\section*{Jahn--Teller constants from average and integer occupations}

For one electron in an orbital doublet, the Kohn--Sham energy with the two orbitals equally occupied defines a symmetric reference geometry. The linear Jahn--Teller constant is an integral, over the occupation, of the slope of the orbital energies with respect to the distortion. The stabilisation energy is the difference of two total energies taken at the same integer occupation.

\subsection*{Premises and conventions}

\textbf{P1 (symmetry).} The nuclear positions are parameters of the electronic problem, spin--orbit coupling is omitted, and the orbitals are real. The undistorted system has the point group $C_{3v}$. One electron occupies a doublet of symmetry $e$, which is separated in energy from the other levels; these form closed shells or are empty. The partners $\psi_x$ and $\psi_y$ of the doublet are even and odd, respectively, under a chosen mirror plane. The coordinate $Q$ is the even component of a displacement of symmetry $e$, and the odd component is held at zero. The mirror plane then survives at every $Q$, and the two orbitals are identified by their parity, whichever lies lower.

\textbf{P2 (functional).} With occupation numbers $n_i$ between 0 and 2, the energy and the density are
\begin{equation}
E=\sum_i n_i\langle\psi_i|\hat T+v_{\mathrm{ext}}|\psi_i\rangle+E_{\mathrm{Hxc}}[\rho]+W,
\qquad \rho=\sum_i n_i\psi_i^2 .
\label{eq:functional}
\end{equation}
Here $\hat T$ is the kinetic energy, $v_{\mathrm{ext}}$ the potential of the nuclei and $W$ their mutual energy. The Hartree, exchange and correlation term $E_{\mathrm{Hxc}}$ is a differentiable functional of the total density. It is invariant under the point group and has no explicit dependence on the nuclear positions. The normalised orbitals solve
\begin{equation}
\hat h\psi_i=\varepsilon_i\psi_i,\qquad
\hat h=\hat T+v_{\mathrm{ext}}+\frac{\delta E_{\mathrm{Hxc}}}{\delta\rho},
\label{eq:ks}
\end{equation}
self-consistently, in a basis that is complete or independent of the nuclear coordinates.

\textbf{P3 (occupations).} The doublet is occupied according to
\begin{equation}
n_x=\frac{1+s}{2},\qquad n_y=\frac{1-s}{2},\qquad -1\le s\le 1 .
\label{eq:occ}
\end{equation}
The value $s=0$ is the average of configuration. The values $s=\sigma$, with $\sigma=\pm1$, are the two integer occupations. The self-consistent solutions are taken to form a single family, smooth in $s$ and $Q$, with energy $E(Q,s)$. At $s=0$ this family is locally unique and smooth in all nuclear displacements, and at a $C_{3v}$ geometry it is a symmetric solution of the kind described in Step 2.

Half the orbital splitting and its slope are denoted by
\begin{equation}
d(Q,s)=\frac{\varepsilon_x-\varepsilon_y}{2},\qquad
g(s)=-\left.\frac{\partial d}{\partial Q}\right|_{Q=0}.
\label{eq:dg}
\end{equation}
The derivative is taken at fixed $s$, with self-consistency restored at each $Q$. Each integer occupation gives an energy branch, whose expansion defines a force $F_\sigma$ and a curvature $K_\sigma$:
\begin{equation}
E(Q,\sigma)=E(0,\sigma)-\sigma F_\sigma Q+\tfrac12K_\sigma Q^2+O(Q^3).
\label{eq:branch}
\end{equation}
The linear constant $F$, the quadratic constant $G$ and the force constant $K$ are, by convention, the coefficients of the two-state potential
\begin{equation}
V_\pm(Q)=V_0+\tfrac12KQ^2\mp\left(FQ+GQ^2\right).
\label{eq:twostate}
\end{equation}
They are assigned by matching the terms in $Q$ and $Q^2$ of the difference of the two branches, and the term in $Q^2$ of their mean:
\begin{equation}
F=\frac{F_++F_-}{2},\qquad G=\frac{K_--K_+}{4},\qquad K=\frac{K_++K_-}{2}.
\label{eq:constants}
\end{equation}

\subsection*{Statement}

Under P1--P3 the following four results hold.

\textbf{1. Reference geometry.} At a $C_{3v}$ geometry the average-of-configuration density is totally symmetric, and its force vanishes along every mode that is not totally symmetric. A minimum of the $s=0$ energy over the totally symmetric coordinates is therefore a stationary point with respect to all nuclear coordinates. This point is the reference geometry, $Q=0$, and the coordinates other than $Q$ are held at their values there.

\textbf{2. Occupation integrals.} The forces at integer occupation and the coupling constants are
\begin{equation}
F_\sigma=\sigma\int_0^\sigma g(s)\,ds,\qquad
F=\frac12\int_{-1}^{1}g(s)\,ds,\qquad
G=-\frac14\int_{-1}^{1}\left.\frac{\partial^2d}{\partial Q^2}\right|_{Q=0}ds .
\label{eq:integrals}
\end{equation}

\textbf{3. Orbital slopes.} At the reference geometry and average occupation,
\begin{equation}
g(0)=-\frac{\partial\varepsilon_x}{\partial Q}=+\frac{\partial\varepsilon_y}{\partial Q}.
\label{eq:slope}
\end{equation}
If $M$ is the maximum of $|g''(s)|$ on $-1\le s\le1$, then
\begin{equation}
|F-g(0)|\le\frac M6,\qquad
\left|F_\sigma-g(0)-\frac{\sigma}{2}g'(0)\right|\le\frac M6,\qquad
\left|F_\sigma-g\!\left(\frac\sigma2\right)\right|\le\frac M{24}.
\label{eq:bounds}
\end{equation}

\textbf{4. Stabilisation energy.} If the branch $\sigma$ has its minimum at $Q_\sigma$, the energy released by the distortion is
\begin{equation}
E_{\mathrm{JT}}^{\sigma}=E(0,\sigma)-E(Q_\sigma,\sigma),
\label{eq:ejt}
\end{equation}
with the same integer occupation in both terms. When the branch is truncated at second order and $K_\sigma>0$, this energy becomes $F_\sigma^2/(2K_\sigma)$. A difference taken from the average-of-configuration energy contains an offset $C_\sigma$:
\begin{equation}
E(0,0)-E(Q_\sigma,\sigma)=E_{\mathrm{JT}}^{\sigma}-C_\sigma,\qquad
C_\sigma=\int_0^\sigma d(0,s)\,ds .
\label{eq:offset}
\end{equation}

\subsection*{Proof}

\textbf{Step 1: first derivatives of the energy.} Let $\mu$ be an occupation number or a nuclear coordinate, and let a dot denote $d/d\mu$ along the family of self-consistent solutions. The density changes by $\dot\rho=\sum_i(\dot n_i\psi_i^2+2n_i\psi_i\dot\psi_i)$, and $E_{\mathrm{Hxc}}$ changes by the integral of $\dot\rho$ times $\delta E_{\mathrm{Hxc}}/\delta\rho$. This contribution completes $\hat T+v_{\mathrm{ext}}$ to $\hat h$ in the derivative of Eq.~\eqref{eq:functional}:
\begin{equation}
\dot E=\sum_i\dot n_i\langle\psi_i|\hat h|\psi_i\rangle
+2\sum_i n_i\langle\dot\psi_i|\hat h|\psi_i\rangle
+\int\rho\,\dot v_{\mathrm{ext}}\,d^3r+\dot W .
\label{eq:total}
\end{equation}
By Eq.~\eqref{eq:ks}, each term of the second sum equals $n_i\varepsilon_i$ times the derivative of $\langle\psi_i|\psi_i\rangle$, which is zero because the orbitals stay normalised. Choosing $\mu=n_i$ gives Janak's theorem, and choosing a nuclear coordinate $\mu=X$ gives the Hellmann--Feynman theorem:
\begin{equation}
\frac{\partial E}{\partial n_i}=\varepsilon_i,\qquad
\frac{\partial E}{\partial X}=\int\rho\,\frac{\partial v_{\mathrm{ext}}}{\partial X}\,d^3r+\frac{\partial W}{\partial X}.
\label{eq:janak}
\end{equation}
The argument makes no use of the order of the levels, so it also covers an occupied orbital that lies above an empty one. From Eq.~\eqref{eq:occ}, $dn_x/ds=1/2$ and $dn_y/ds=-1/2$. Hence
\begin{equation}
\frac{\partial E}{\partial s}=\frac{\varepsilon_x-\varepsilon_y}{2}=d(Q,s).
\label{eq:dEds}
\end{equation}

\textbf{Step 2: symmetry of the average density.} Take a $C_{3v}$ geometry and a totally symmetric trial density. By P2 the operator $\hat h$ built from it commutes with every operation $O$ of the group. Its eigenfunctions fall into shells, and those of one shell transform among themselves by an orthogonal matrix, $O\psi_k=\sum_l\Gamma_{lk}(O)\psi_l$. Orthogonality gives
\begin{equation}
\sum_k(O\psi_k)^2=\sum_{l,m}\Big(\sum_k\Gamma_{lk}\Gamma_{mk}\Big)\psi_l\psi_m=\sum_l\psi_l^2 .
\label{eq:unsold}
\end{equation}
A shell whose members are equally occupied thus contributes a totally symmetric density. This applies to the closed shells and, at $s=0$, to the doublet. The Kohn--Sham equations at $s=0$ therefore map totally symmetric densities onto totally symmetric densities. The solution selected in P3 is a fixed point of this map.

\textbf{Step 3: the force of the average density.} Let the coordinates $X_k$ span an irreducible representation $\Gamma$, and collect the forces $f_k=-\partial E/\partial X_k$ into a vector $\mathbf f$. The potential $v_{\mathrm{ext}}$ and the energy $W$ are unchanged when electronic and nuclear positions are transformed together. With a totally symmetric $\rho$, the second of Eqs.~\eqref{eq:janak} then gives $\mathbf f=\Gamma(O)\mathbf f$ for each of the six operations. Averaging over them yields
\begin{equation}
\mathbf f=\frac16\sum_O\Gamma(O)\,\mathbf f .
\label{eq:average}
\end{equation}
By the orthogonality theorem for irreducible representations, the sum of matrices vanishes unless $\Gamma$ is totally symmetric. In particular,
\begin{equation}
\left.\frac{\partial E}{\partial Q}\right|_{Q=0,\;s=0}=0 .
\label{eq:noforce}
\end{equation}
This holds at every $C_{3v}$ geometry, so it does not select one of them. The selection is made by minimising over the totally symmetric coordinates, which removes the remaining components of the force. Result 1 follows.

\textbf{Step 4: integration over the occupation.} Integrating Eq.~\eqref{eq:dEds} at fixed $Q$ from the average to an integer occupation gives
\begin{equation}
E(Q,\sigma)=E(Q,0)+\int_0^\sigma d(Q,s)\,ds .
\label{eq:master}
\end{equation}
The integrand is smooth by P3, so the equation may be differentiated with respect to $Q$ under the integral sign. At $Q=0$ the left side gives $-\sigma F_\sigma$ by Eq.~\eqref{eq:branch}. The first term on the right gives zero by Eq.~\eqref{eq:noforce}, and the integrand gives $-g(s)$. Therefore
\begin{equation}
F_+=\int_0^1g(s)\,ds,\qquad F_-=\int_{-1}^0g(s)\,ds ,
\label{eq:Fpm}
\end{equation}
and their mean is the expression for $F$ in Eq.~\eqref{eq:integrals}. Differentiating Eq.~\eqref{eq:master} twice and subtracting the two branches cancels the curvature of $E(Q,0)$:
\begin{equation}
K_+-K_-=\int_{-1}^{1}\left.\frac{\partial^2d}{\partial Q^2}\right|_{Q=0}ds .
\label{eq:Kdiff}
\end{equation}
The left side is $-4G$ by Eq.~\eqref{eq:constants}, which completes Result 2.

\textbf{Step 5: replacing the integral by one slope.} At $s=0$ the doublet enters the density through the projector onto its two orbitals, whatever basis is chosen within it. Since the solution is locally unique, it transforms together with the displacements, and $\varepsilon_x+\varepsilon_y$ is an invariant function of them. Its gradient at the reference geometry obeys Eq.~\eqref{eq:average} and has no component along $Q$. The two orbital slopes are thus opposite, and Eq.~\eqref{eq:dg} reduces to Eq.~\eqref{eq:slope}.

Taylor's theorem about a point $s_0$ gives
\begin{equation}
\left|g(s)-g(s_0)-g'(s_0)(s-s_0)\right|\le\tfrac12M(s-s_0)^2 .
\label{eq:taylor}
\end{equation}
Take $s_0=0$ and average over $-1\le s\le1$. The linear term drops out and the mean of $s^2/2$ is $1/6$, which gives the first bound in Eq.~\eqref{eq:bounds}. Averaging instead over the interval between 0 and $\sigma$ leaves the linear term $\sigma g'(0)/2$ and the same mean of $s^2/2$, which gives the second. With $s_0=\sigma/2$ on that interval, the linear term drops out again and the mean of $(s-s_0)^2/2$ is $1/24$, which gives the third. Result 3 follows.

Consequently, if $g$ is linear in $s$, the orbital slope at the average occupation equals $F$. The force on an individual branch then equals the slope $g$ at the occupations $3/4$ and $1/4$, the larger share being in the orbital that the branch fills.

\textbf{Step 6: the energy released.} Along a branch the occupation is fixed, and the force on the coordinate is $-\partial E(Q,\sigma)/\partial Q$. Its work from the reference geometry to the minimum is
\begin{equation}
-\int_0^{Q_\sigma}\frac{\partial E(Q,\sigma)}{\partial Q}\,dQ=E(0,\sigma)-E(Q_\sigma,\sigma),
\label{eq:work}
\end{equation}
which is Eq.~\eqref{eq:ejt}. For the branch truncated at second order, the minimum condition is $-\sigma F_\sigma+K_\sigma Q=0$. Substituting its solution into Eq.~\eqref{eq:branch} gives
\begin{equation}
Q_\sigma^{(2)}=\frac{\sigma F_\sigma}{K_\sigma},\qquad
E_{\mathrm{JT}}^{\sigma,(2)}=\frac{F_\sigma^2}{2K_\sigma}.
\label{eq:harmonic}
\end{equation}
Finally, Eq.~\eqref{eq:master} at $Q=0$ reads $E(0,\sigma)=E(0,0)+C_\sigma$. Inserting this into Eq.~\eqref{eq:ejt} gives Eq.~\eqref{eq:offset} and completes Result 4. The offset is the energy change on moving occupation between the orbitals with the nuclei at rest, so it is no part of the work of distortion. Subtracting Eq.~\eqref{eq:offset} for the two branches gives the separation of their minima:
\begin{equation}
E(Q_+,+1)-E(Q_-,-1)=\left(E_{\mathrm{JT}}^--E_{\mathrm{JT}}^+\right)+\left(C_+-C_-\right).
\label{eq:separation}
\end{equation}

\subsection*{A self-consistent model of a trigonal defect}

Consider a model vacancy in a semiconductor, with three equivalent, orthonormal dangling-bond orbitals that hold three electrons. The site populations $\rho_1,\rho_2,\rho_3$ take the place of the density, and the mirror plane passes through site 1. In the site basis the symmetry orbitals are
\begin{equation}
|a\rangle=\frac{(1,1,1)}{\sqrt3},\qquad
|x\rangle=\frac{(2,-1,-1)}{\sqrt6},\qquad
|y\rangle=\frac{(0,1,-1)}{\sqrt2}.
\label{eq:basis}
\end{equation}
The model has four assumed positive parameters: the separation $\Delta$ between the singlet $|a\rangle$ and the doublet, a bare coupling $\lambda$, a bare force constant $K_0$ and an on-site interaction $U$. The totally symmetric coordinates are taken to be at their reference values. With $\hat D=\mathrm{diag}(2,-1,-1)$ in the site basis, the energy is
\begin{equation}
E=\sum_i n_i\langle\psi_i|\hat h_0-\lambda Q\hat D|\psi_i\rangle
+\frac U2\sum_{j=1}^3(\rho_j-1)^2+\frac12K_0Q^2,\qquad
\hat h_0=-\Delta|a\rangle\langle a| .
\label{eq:model}
\end{equation}
This has the form of Eq.~\eqref{eq:functional}, with sums over sites replacing integrals and the elastic term acting as $W$.

The mirror plane makes $\rho_2=\rho_3$, and the populations add up to 3. They are therefore fixed by the single polarisation $p=2\rho_1-\rho_2-\rho_3$, through $\rho_j-1=pD_{jj}/6$. With $u=U/6$, the interaction energy is $up^2/2$ and the interaction potential is $up\hat D$. In the basis $(a,x,y)$ the Kohn--Sham operator becomes
\begin{equation}
\hat h=\hat h_0+v\hat D=
\begin{pmatrix}-\Delta&\sqrt2\,v&0\\ \sqrt2\,v&v&0\\ 0&0&-v\end{pmatrix},
\qquad v=up-\lambda Q .
\label{eq:matrix}
\end{equation}
Its eigenvalues are
\begin{equation}
\varepsilon_a=\frac{v-\Delta-R}{2},\qquad
\varepsilon_x=\frac{v-\Delta+R}{2},\qquad
\varepsilon_y=-v,\qquad
R=\sqrt{\Delta^2+2\Delta v+9v^2}.
\label{eq:levels}
\end{equation}
The derivatives of $R$ with respect to $v$ are $R'=(\Delta+9v)/R$ and $R''=8\Delta^2/R^3$. The identity $9R^2-(\Delta+9v)^2=8\Delta^2$ shows that $|R'|<3$.

With two electrons in the lower even level and the occupations of Eq.~\eqref{eq:occ}, the eigenvalue sum $B=\sum_in_i\varepsilon_i$ and half the splitting are
\begin{equation}
B=\frac{3(1+s)v-(5+s)\Delta-(3-s)R}{4},\qquad
d=\frac{3v-\Delta+R}{4}.
\label{eq:band}
\end{equation}
Since $\partial\hat h/\partial v=\hat D$, the polarisation is $p=\partial B/\partial v$. It and the susceptibility $\chi=-\partial p/\partial v$ are
\begin{equation}
p=\frac{3(1+s)-(3-s)R'}{4},\qquad
\chi=\frac{2(3-s)\Delta^2}{R^3}>0 .
\label{eq:pol}
\end{equation}
Self-consistency requires $v-up(v,s)=-\lambda Q$. The left side increases with $v$ at the rate $1+u\chi>1$, so there is one solution for each $Q$ and $s$, and it is smooth. The sum $B$ counts the interaction as $up^2$, whereas the energy contains $up^2/2$. The energy and, by Eq.~\eqref{eq:janak}, the force are therefore
\begin{equation}
E=B-\tfrac12up^2+\tfrac12K_0Q^2,\qquad
-\frac{\partial E}{\partial Q}=\lambda p-K_0Q .
\label{eq:energy}
\end{equation}
At $Q=0$ and $s=0$ the solution is $v=p=0$: the three sites are equally populated and the force vanishes, as Result 1 requires.

Differentiating the self-consistency condition gives $\partial v/\partial Q=-\lambda/(1+u\chi)$. Equations \eqref{eq:band} and \eqref{eq:energy} then yield
\begin{equation}
g(s)=\frac{\lambda\,(3+R')}{4(1+u\chi)},\qquad
F_\sigma=\sigma\lambda p,\qquad
K_\sigma=K_0-\frac{\lambda^2\chi}{1+u\chi},
\label{eq:modelconstants}
\end{equation}
all evaluated at $Q=0$, the last two with $s=\sigma$. At average occupation $R=\Delta$, $R'=1$ and $\chi=6/\Delta$, so that
\begin{equation}
g(0)=\frac{\lambda}{1+U/\Delta}.
\label{eq:gzero}
\end{equation}
The orbital slope is the bare coupling screened by the polarisation of the occupied orbitals.

Differentiating the same condition with respect to $s$ at $Q=0$ gives $dp/ds=(3+R')/[4(1+u\chi)]=g/\lambda$. Integration from $s=0$ to $\sigma$ reproduces Eq.~\eqref{eq:Fpm} directly. Because $|R'|<3$, this derivative is positive, and $v=up$ has the sign of $s$. The function $d$ increases with $v$ and vanishes at $v=0$, so it has the sign of $s$ as well. Both offsets $C_\sigma$ are therefore positive. In the limit $U\to0$ one has $v=0$ at $Q=0$ for every $s$, and then $F_+=F_-=g(0)=\lambda$ and $C_\sigma=0$. In this model the offsets and the inequality of the two forces both originate in the interaction term.

At a minimum the force in Eq.~\eqref{eq:energy} vanishes. Combined with self-consistency, this gives
\begin{equation}
Q_\sigma=\frac{\lambda p}{K_0},\qquad
v+\left(\frac{\lambda^2}{K_0}-u\right)p(v,\sigma)=0 .
\label{eq:minimum}
\end{equation}
Since $R^2\ge8\Delta^2/9$ and $3-s\le4$, the susceptibility cannot exceed $\chi_{\max}=27/(\sqrt8\,\Delta)$. If $K_0>\lambda^2\chi_{\max}/(1+u\chi_{\max})$, the curvature of each branch has a positive lower bound, and each branch has a single minimum.

\subsection*{Numerical illustration}

Take the assumed values $\Delta=2$~eV, $U=0.5$~eV, $\lambda=2$~eV/\AA{} and $K_0=20$~eV/\AA$^2$. All results below belong to this model. The sufficient condition for a single minimum is $K_0>13.7$~eV/\AA$^2$, which is met. Solving the self-consistency condition at $Q=0$, and Eq.~\eqref{eq:minimum} for the minima, gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $\sigma=+1$ & $\sigma=-1$\\
\hline
Force $F_\sigma$ (eV/\AA) & $1.728$ & $1.484$\\
Slope $g(\sigma/2)$ (eV/\AA) & $1.727$ & $1.482$\\
Curvature $K_\sigma$ (eV/\AA$^2$) & $13.82$ & $7.25$\\
Minimum $Q_\sigma$ (\AA) & $0.134$ & $-0.165$\\
$E_{\mathrm{JT}}^\sigma$ (meV) & $113.6$ & $131.3$\\
$F_\sigma^2/(2K_\sigma)$ (meV) & $108.0$ & $151.9$\\
Offset $C_\sigma$ (meV) & $35.9$ & $31.0$\\
$E(0,0)-E(Q_\sigma,\sigma)$ (meV) & $77.7$ & $100.3$\\
\hline
\end{tabular}
\end{center}

Equation \eqref{eq:constants} gives $F=1.606$~eV/\AA, $G=-1.64$~eV/\AA$^2$ and $K=10.5$~eV/\AA$^2$. The orbital slope at average occupation, Eq.~\eqref{eq:gzero}, is $g(0)=1.600$~eV/\AA, which differs from $F$ by $0.37$\,\% of $F$. The individual forces depart further from this slope: $F_+$ lies $8.0$\,\% above it and $F_-$ lies $7.3$\,\% below it. The slopes $g(\sigma/2)$ reproduce them to $0.07$\,\% and $0.11$\,\%, respectively.

The minimum of the branch $\sigma=-1$ is the lower one, by $22.5$~meV. According to Eq.~\eqref{eq:separation}, $17.7$~meV of this is the difference of the stabilisation energies and $4.9$~meV is the difference of the offsets. On the lower branch the Jahn--Teller energy is $131.3$~meV. The second-order formula exceeds it by $16$\,\%, and the difference taken from the average-of-configuration energy falls short of it by the offset, which amounts to $24$\,\%.

Step 6 measures the released energy along a branch of fixed occupation, and the figure shows both branches and their second-order expansions against $\sigma Q$, for the same parameters and with $E(0,0)$ as the zero of energy. Each branch starts above zero by its offset $C_\sigma$ and falls by $E_{\mathrm{JT}}^\sigma$ to its minimum, at $\sigma Q=0.134$~\AA{} for $\sigma=+1$ and at $\sigma Q=0.165$~\AA{} for $\sigma=-1$. The expansion makes the first well slightly too shallow and the second too deep.

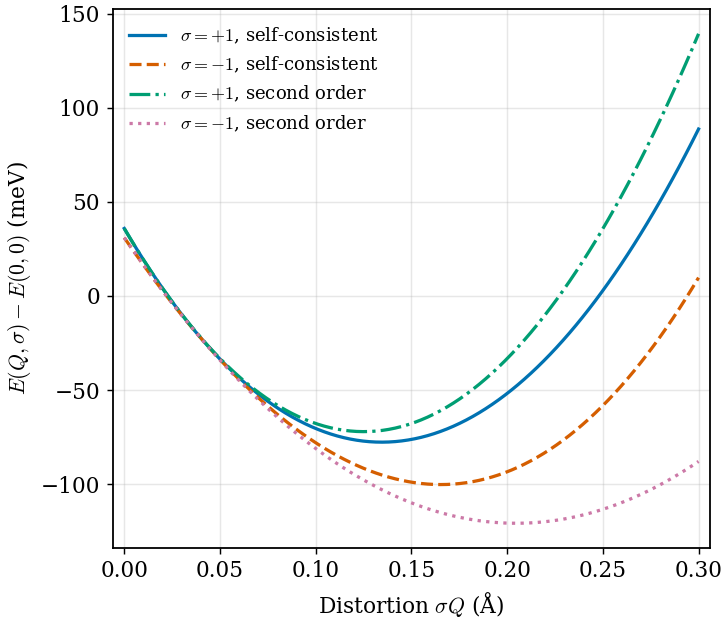

